# Back-diffusion at the supply grille and the room-mean age of air

> A room of volume $V$ is ventilated by a steady flow $Q$ through one inlet and one outlet, with no back-diffusion through either. The residence times of the leaving air have mean $T=V/Q$ and variance $s^2$. The room-mean age of the air is then
>
> $$\langle\tau\rangle=\frac{T}{2}\left(1+\frac{s^2}{T^2}\right)\ge\frac{T}{2}. \tag{1}$$
>
> Equality holds for piston flow, and perfect mixing gives $\langle\tau\rangle=T$.

In the comments below, the condition of no back-diffusion is dropped at the supply grille and kept at the exhaust.

### 1. On "age": what starts the clock

The air is incompressible, with a steady velocity field $\mathbf u(\mathbf x)$ and a steady diffusivity $D(\mathbf x)$ that stands for molecular and eddy diffusion together. The walls pass neither air nor tracer. The supply grille draws on a plenum that is kept fresh: air that reaches the plenum from the room is carried off and does not return. The age of a parcel is the time since it left the plenum.

Mark the plenum air with a pulse of passive tracer, $c_p(t)=\delta(t)$. The concentration $f(\mathbf x,t)$ that follows in the room is the probability density of the age at $\mathbf x$, and it obeys

$$\frac{\partial f}{\partial t}+\nabla\cdot(\mathbf u f-D\nabla f)=0. \tag{2}$$

Its moments $m_n=\int_0^\infty t^n f\,dt$ are taken to be finite up to $n=2$, with $t^2f\to0$ at long times. Here $m_0=1$, and $m_1=\tau$ is the local mean age. Angle brackets denote the volume average, and the subscript $e$ the flow-weighted average over the exhaust. The exit times have mean $t_e=m_{1,e}$ and variance $s^2=m_{2,e}-t_e^2$. The symbol $T$ is reserved for $V/Q$.

### 2. On "no back-diffusion": it enters twice

Multiply (2) by $t^n$ and integrate by parts in time. For the first and second moments,

$$\nabla\cdot(\mathbf u\,m_n-D\nabla m_n)=n\,m_{n-1}. \tag{3}$$

Now integrate over the room with the divergence theorem. At the exhaust the normal gradient is zero, so tracer leaves at the rate $Qf_e$. At the supply, let $F(t)$ be the net flow of tracer into the room, advective and diffusive together. Then

$$Q\,m_{n,e}+J_n=nV\langle m_{n-1}\rangle,\qquad J_n=-\int_0^\infty t^nF(t)\,dt. \tag{4}$$

No back-diffusion at the supply means $F=Qc_p=Q\delta(t)$, and hence $J_1=J_2=0$. The first of these zeros gives $t_e=V/Q$, so the mean exit time stated with (1) is itself a consequence of the assumption. The second gives

$$\langle\tau\rangle=\frac{1}{2}\frac{m_{2,e}}{T}=\frac{1}{2}\frac{T^2+s^2}{T},$$

which is (1). The bound follows from $s^2\ge0$. Piston flow has a single exit time and $s=0$. Perfect mixing has the exit density $e^{-t/T}/T$, so that $s=T$ and $\langle\tau\rangle=T$.

### 3. On what replaces $F=Qc_p$

Model the grille as a throat of length $\ell$, open area $A$ and diffusivity $D_g$, running from the plenum at $z=0$ to its mouth in the room at $z=\ell$. The concentration is uniform over each cross-section, the mouth included, where it has the value $c_M$. The throat is taken to store no air, so its volume is no part of $V$ and $F$ is the same at every $z$:

$$Qc-AD_g\frac{dc}{dz}=F,\qquad c(z)=\frac FQ+\left(c_p-\frac FQ\right)e^{Pz/\ell},\qquad P=\frac{Q\ell}{AD_g}.$$

Here $P$ is the Péclet number of the throat. Setting $c(\ell)=c_M$ and solving for $F$ gives

$$F=Q\,\frac{c_p-\beta c_M}{1-\beta},\qquad \beta=e^{-P}. \tag{5}$$

The grille therefore acts as two opposed streams: $Q/(1-\beta)$ of plenum air going in, and $\beta Q/(1-\beta)$ of mouth air going out. Their difference is $Q$. The assumption behind (1) is the limit $\beta\to0$, and $\beta$ is the parameter in which to expand.

### 4. On solving the room without knowing its flow field

Call the room *closed* when $\beta=0$, and mark its quantities with the subscript 0. The fields $\mathbf u$ and $D$ inside the room are held the same for every $\beta$. Let $G(t)$ be the age density at the mouth of the closed room, with first and second moments $g_1$ and $g_2$. These need not vanish, because mixing inside the room can bring old air to the mouth even when none passes through it.

Write Laplace transforms with a hat and the variable $p$. The room is linear and time-independent, and it answers the input $Q\delta(t)$ with $f_0$. It therefore answers any other input with $\hat f=(\hat F/Q)\hat f_0$, and in particular $\hat c_M=(\hat F/Q)\hat G$. Insert this in (5) with $\hat c_p=1$:

$$\frac{\hat F}{Q}=\frac{1}{1-\beta+\beta\hat G},\qquad \hat f_0=\hat f\,\bigl(1-\beta+\beta\hat G\bigr). \tag{6}$$

The last bracket is the transform of a probability density: that of a time which is zero with probability $1-\beta$ and is drawn from $G$ with probability $\beta$. This time has mean $\beta g_1$ and variance $\beta g_2-\beta^2g_1^2$. A product of transforms describes a sum of independent times, whose means and variances add. Hence

$$\tau(\mathbf x)=\tau_0(\mathbf x)-\beta g_1,\qquad t_e=T-\beta g_1,\qquad s^2=s_0^2-\beta g_2+\beta^2g_1^2. \tag{7}$$

Back-diffusion lowers the mean age by the same amount at every point, so differences of age between points are unchanged. If the air at the mouth has zero age, then $\hat G=1$ and nothing changes at any $\beta$.

### 5. On the first correction

The closed room obeys (1), so (7) gives $\langle\tau\rangle=\frac{1}{2}(T+s_0^2/T)-\beta g_1$. Eliminate $s_0^2$ in favour of the variance $s^2$ that the exhaust now shows:

$$\langle\tau\rangle=\frac T2\left(1+\frac{s^2}{T^2}\right)+\Delta,\qquad \Delta=\beta\left(\frac{1}{2}\frac{g_2}{T}-g_1\right)-\frac{1}{2}\frac{\beta^2g_1^2}{T}. \tag{8}$$

The term in $\beta$ is the first correction, and the series ends with the term in $\beta^2$.

Equations (7) and (8) answer different questions. The quantity $-\beta g_1$ is the change in the true room-mean age. The quantity $\Delta$ is the amount by which (1), fed with $V/Q$ and the actual exit variance, falls short of that true age. Its first-order term is positive when $g_2/2>Tg_1$ and negative when $g_2/2<Tg_1$.

### 6. On the bound: it drops to $(1-\beta)T/2$

By (5), $J_n=\beta Q\,m_{n,M}/(1-\beta)$, where $m_{n,M}$ are the age moments at the mouth. Multiplying (4) by $(1-\beta)/Q$ gives

$$(1-\beta)\,m_{n,e}+\beta\,m_{n,M}=n\,T_*\langle m_{n-1}\rangle,\qquad T_*=(1-\beta)T.$$

The left side is the $n$th moment for all the leaving air, of which the share $1-\beta$ takes the exhaust and the share $\beta$ takes the supply grille. The case $n=1$ shows that this combined stream has mean age $T_*$. With $s_*^2$ for its variance, the case $n=2$ reads

$$\langle\tau\rangle=\frac{T_*}{2}\left(1+\frac{s_*^2}{T_*^2}\right)\ge(1-\beta)\frac T2. \tag{9}$$

The old bound can be broken. A perfectly mixed room has $\tau_0=g_1=T$, so (7) gives $\langle\tau\rangle=(1-\beta)T$. This is below $T/2$ when $\beta>1/2$.

### 7. On short-circuiting: a two-zone gas room

Let both grilles open into a well-mixed ceiling zone of volume $V_1=\phi V$. The rest of the room is a well-mixed lower zone of volume $V_2=(1-\phi)V$, which exchanges a flow $q>0$ in each direction with the ceiling zone. Supply air can thus reach the exhaust without visiting the lower zone. The balances are

$$V_1\frac{dc_1}{dt}=F-Qc_1+q(c_2-c_1),\qquad V_2\frac{dc_2}{dt}=q(c_1-c_2). \tag{10}$$

They are linear with constant coefficients, and the moments of their sum reproduce (4), so (6) to (9) carry over with $c_M=c_1$. For the closed room, transforming (10) and eliminating $\hat c_2$ gives

$$\hat G=\frac{Q}{Q+pV_1+\dfrac{pV_2\,q}{q+pV_2}}=1-pT+p^2T^2(1+K)+\dots,\qquad K=(1-\phi)^2\frac Qq.$$

Comparison with $\hat G=1-g_1p+g_2p^2/2+\dots$ yields $g_1=T$ and $g_2=2(1+K)T^2$. Mouth and exhaust see the same air, so $G$ is also the exit density of the closed room:

$$s_0^2=g_2-T^2,\qquad \langle\tau\rangle_0=T(1+K).$$

Short-circuiting leaves the mean exit time at $T$ for every $q>0$. It raises the variance, and it raises the room-mean age by $KT$ above the value for perfect mixing. The second balance in (10) makes the lower zone older than the ceiling zone by $V_2/q$, and weighting this difference with $1-\phi$ returns the same excess $KT$.

With back-diffusion, (7) and (8) become

$$t_e=(1-\beta)T,\qquad s^2=T^2\left[(1-\beta)^2+2(1-\beta)K\right], \tag{11}$$

$$\langle\tau\rangle=T(1-\beta+K),\qquad \Delta=\beta T\left(K-\frac\beta2\right). \tag{12}$$

The first correction is $\beta KT$, the product of the back-diffusion parameter and the excess age due to short-circuiting. It vanishes in the limit of perfect mixing, $K\to0$.

### 8. On the size of the correction

Take a gas room with $V$ = 60 m³ and $Q$ = 0.25 m³/s, so that $T$ = 240 s. Assume a ceiling fraction $\phi$ = 0.2 and an exchange flow $q$ = 0.1 m³/s. For the grille, assume $A$ = 1 m², $\ell$ = 0.1 m and $D_g$ = 0.01 m²/s. The results belong to this model and its assumed parameters, which give $K$ = 1.60, $P$ = 2.50 and $\beta$ = 0.0821.

| Quantity | Closed room | With back-diffusion |
|---|---|---|
| Mean exit time $t_e$ (s) | 240 | 220 |
| Standard deviation $s$ (s) | 492 | 467 |
| Mean age in the lower zone (s) | 720 | 700 |
| True room-mean age (s) | 624 | 604 |
| Value of (1) with $T=V/Q$ (s) | 624 | 574 |

The true age falls by 19.7 s, but the value of (1) falls further. It understates the age by $\Delta$ = 30.7 s, or 5.1 %, and so makes the room appear better ventilated than it is. The first-order term contributes 31.5 s to $\Delta$, and the second-order term takes off 0.81 s.

Further assumed values of $D_g$, with everything else fixed, show the exponential dependence on $P$:

| $D_g$ (m²/s) | $P$ | $\beta$ | $\Delta$ (s) | $\Delta/\langle\tau\rangle$ (%) |
|---|---|---|---|---|
| 0.0025 | 10 | 4.54 × 10⁻⁵ | 0.0174 | 0.0028 |
| 0.005 | 5 | 0.00674 | 2.58 | 0.41 |
| 0.01 | 2.50 | 0.0821 | 30.7 | 5.1 |
| 0.02 | 1.25 | 0.287 | 100 | 18 |

Since $K>1$ here, (12) shows that $\Delta$ rises and $\langle\tau\rangle$ falls as $\beta$ goes from 0 to 1. The relative error therefore stays below a tolerance $\eta$ as long as $\beta$ is below the smaller root of $\beta(K-\beta/2)=\eta(1-\beta+K)$:

$$\beta_\eta=K+\eta-\sqrt{(K+\eta)^2-2\eta(1+K)}.$$

For $\eta$ = 1 % this requires $P$ above 4.12, or a throat longer than 0.165 m at $D_g$ = 0.01 m²/s.

The true room-mean age is compared with the value of (1) in the figure, as functions of $P$ at fixed $T$ = 240 s and $K$ = 1.60. At large $P$ both approach the closed-room value of 624 s, and the gap $\Delta$ between them exceeds the tolerance of 1 % only below $P$ = 4.12, a range that includes the model grille at $P$ = 2.50. As $P\to0$ the true age falls towards $KT$ = 384 s, while (1) falls much further, towards the piston-flow value $T/2$ = 120 s.

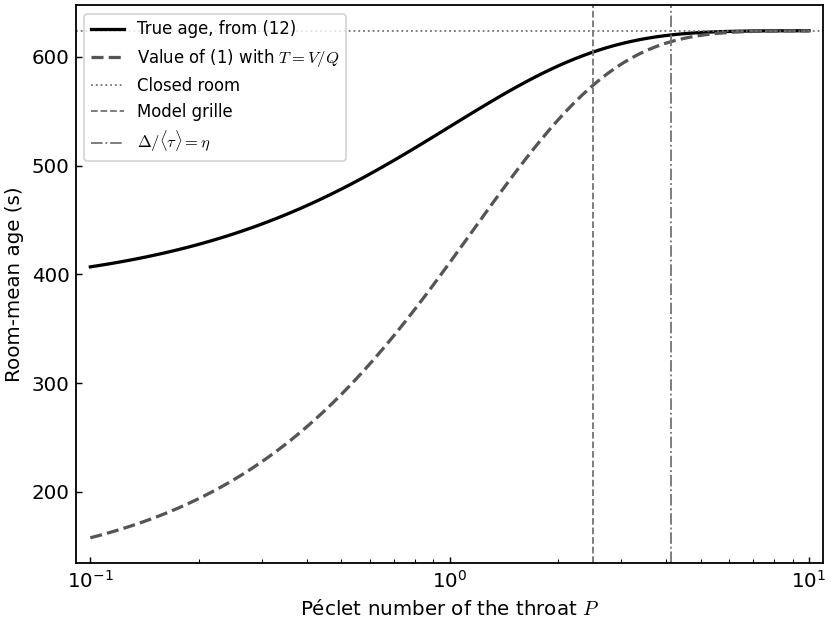

### 9. On reading a tracer test and a leak

In the two-zone room the exit mean reveals the back-diffusion, since (11) gives $\beta=1-t_e/T$. Both leaving streams also come from the ceiling zone, so $T_*=t_e$ and $s_*=s$. Equation (9) then becomes

$$\langle\tau\rangle=\frac{t_e}{2}\left(1+\frac{s^2}{t_e^2}\right).$$

Using the actual exit mean in place of $V/Q$ thus removes the whole error, on the premise that mouth and exhaust see the same age distribution. Without that premise the correction is given by (8).

Finally, let a passive gas leak into the lower zone at a steady volume rate $S$ that leaves the flows unchanged, with $c_p=0$. Adding $S$ to the second balance in (10) and using (5) gives the steady volume fractions

$$c_1=(1-\beta)\frac SQ,\qquad c_2=c_1+\frac Sq.$$

Back-diffusion lowers $c_2$ by the fraction $\beta/(1+Q/q)$, which is 2.3 % in the model room. The exhaust carries $Qc_1=(1-\beta)S$. A leak rate inferred from the exhaust flow and concentration is therefore low by the fraction $\beta$, here 8.2 %, and that share of the gas passes into the supply plenum.